Dear colleague,

Take independent electrons with a real one-particle Hamiltonian h that depends on classical nuclear coordinates x_a. Energies ε count from the chemical potential, and f is the Fermi function at temperature T. The influence functional is the thermal average ⟨U†[x′]U[x]⟩ of the electronic evolution operators along two paths. To second order in the displacements, its phase gives static forces and a memory force with kernel χ_ab(t) = (i/ħ)⟨[V_a(t), V_b(0)]⟩ for t > 0, where V_a is ∂_a h = ∂h/∂x_a in second quantization. For motion proportional to exp(−iωt), the dissipative force is −Σ_b η_ab dx_b/dt with η_ab = Im χ_ab(ω)/ω. Wick's theorem gives

η_ab(ω) = (π/ω) ∫dε [f(ε) − f(ε+ħω)] Tr[∂_a h A(ε) ∂_b h A(ε+ħω)],   (1)

where A(ε) = δ(ε − h) and the trace includes spin. For a continuous spectrum and slow motion, ω → 0, the damping is Ohmic:

η_ab = πħ ∫dε (−df/dε) Tr[∂_a h A(ε) ∂_b h A(ε)].   (2)

Since A is an inverse energy, η is ħ divided by a squared length.

For an atom in jellium at T = 0, the inverse Fermi wavenumber 1/kF sets that length. Displacing a short-ranged spherical potential v(r) couples partial waves l and l+1, with Fermi-level phase shifts δ_l and δ_(l+1). Apply d/dr − (l+1)/r to the reduced radial equation for l and integrate against the l+1 solution. The Wronskian at infinity gives the element of dv/dr between energy-normalized waves, (kF/π) sin(δ_l − δ_(l+1)). The squared angular elements sum to (l+1)/3, and spin and the two orderings supply a factor 4. With electron density n = kF³/(3π²), (2) becomes

η = nħkF σ_tr,   σ_tr = (4π/kF²) Σ_l (l+1) sin²(δ_l − δ_(l+1)).

For pure s-wave scattering, η in units of 4ħkF²/(3π) starts as δ₀²(1 − δ₀²/3) and peaks at 1 for δ₀ = π/2.

For your CO stretch x on Cu(100), I model the 2π* resonance by N = 4 independent channels (two orbitals, two spins). Each has a level E − gx, with g > 0, which an infinitely wide, flat band broadens to a constant half-width Δ. The trace in (1) is then Ng²ρ(ε)ρ(ε+ħω), with ρ(ε) = (Δ/π)/[(ε−E)² + Δ²]. For a vibration of amplitude x₀, five energies form four ratios:

u = E/Δ,   θ = k_B T/Δ,   w = ħω/Δ,   z = gx₀/Δ,

η = [Nħg²/(πΔ²)] Φ(u, θ, w, z).

Write y = ε/Δ, L(y) = 1/[1 + (y−u)²] and q² = 1 + u². At θ = w = z = 0, (2) gives Φ = Φ₀ = L(0)² = 1/q⁴, so

Φ₀ ≈ 1 − 2u²   (|u| ≪ 1),
Φ₀ ≈ (1 − 2/u²)/u⁴   (|u| ≫ 1).

At fixed g and nonzero E, η ∝ Δ²/(E² + Δ²)². It grows as Δ² for a narrow resonance, peaks at Δ = |E| and falls as 1/Δ² for a broad one. I now switch on θ, w and z one at a time, at fixed u.

For temperature, (2) reads Φ = ∫dy (−df/dy)L². The Sommerfeld expansion adds (π²θ²/6)(L²)″ to Φ₀, where (L²)″ = 4(5u² − 1)/q⁸ at y = 0. For large θ, use −df/dy ≈ [1 − y²/(4θ²)]/(4θ) with the moments ∫L²dy = π/2 and ∫y²L²dy = πq²/2:

Φ/Φ₀ ≈ 1 + (2π²/3)(5u² − 1)θ²/q⁴   (θ → 0),
Φ ≈ [π/(8θ)][1 − q²/(4θ²)]   (θ → ∞).

For frequency, (1) makes Φ the average of L(y)L(y+w) over −w < y < 0. Partial fractions give

Φ = [w arctan(w+u) + w arctan(w−u) + ln B]/[w²(w² + 4)],   (3)

with B = [1 + (w+u)²][1 + (w−u)²]/q⁴. Expanding,

Φ/Φ₀ ≈ 1 + (2/3)(2u² − 1)w²/q⁴   (w → 0),
Φ ≈ (π/w³)[1 + (4 ln(w/q) − 2)/(πw)]   (w → ∞).

For amplitude, take ω → 0, so that (2) holds at each position x = x₀s. Weighting by the squared velocity over a harmonic cycle gives Φ = (2/π)∫ds √(1 − s²) L(zs)² over −1 < s < 1. Expanding L² adds (z²/8)(L²)″ to Φ₀. For large z, expand the root and use the same two moments:

Φ/Φ₀ ≈ 1 + (5u² − 1)z²/(2q⁴)   (z → 0),
Φ ≈ (1/z)[1 − q²/(2z²)]   (z → ∞).

Each expansion compares an energy window with the distance q from the Fermi level to the poles of L at y = u ± i. The crossovers in frequency and amplitude lie where ħω or gx₀ is of order R = √(E² + Δ²). The leading thermal and amplitude corrections are positive for |u| > 1/√5, and the frequency correction for |u| > 1/√2.

The plot below shows the full Φ/Φ₀ against each of θ, w and z, with the other two set to zero, at u = 4.0, where all three corrections are positive. The friction rises as the window reaches the resonance, peaks near q = 4.1 and then falls as 1/θ, 1/w³ or 1/z. The rise sets in earliest for temperature and is weakest for frequency.

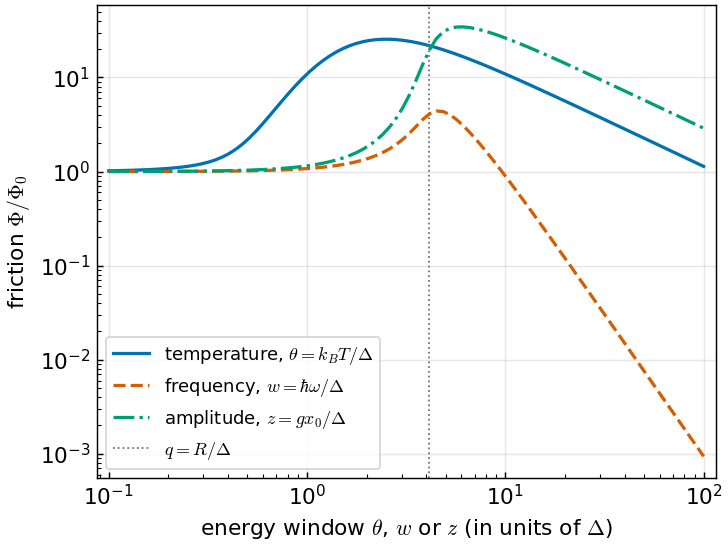

For numbers I assume E = 2 eV, Δ = 0.5 eV, g = 5 eV/Å and ħω = 0.25 eV, so the results are the model's. Atomic masses of 12 and 16 amu give the reduced mass μ = 6.86 amu. To lowest order in g², the vibrational energy decays at the rate γ = η/μ. With Φ = Φ₀,

η = 4.65 × 10⁻¹⁵ kg/s,   1/γ = 2.45 ps,   γ/ω = 0.0011.

This damping gives your line a full width γ/(2πc) = 2.17 cm⁻¹, with c the speed of light.

The crossover energy R = 2.06 eV corresponds to a wavenumber of 1.7 × 10⁴ cm⁻¹ and an amplitude of 0.41 Å. Take T = 100 K and x₀ = √(2ħ/(μω)) = 0.070 Å, the classical amplitude at energy ħω. The energies k_B T, ħω and gx₀ then all lie below R, and the leading corrections raise η by 0.053% for temperature, 1.8% for frequency and 6.7% for amplitude.

The Ohmic friction contains no nuclear mass, so isotopes of 13 and 18 amu lengthen the lifetime by the ratio of reduced masses, 1.101. At fixed force constant ω ∝ 1/√μ, and (3) changes this factor to 1.103.

With best regards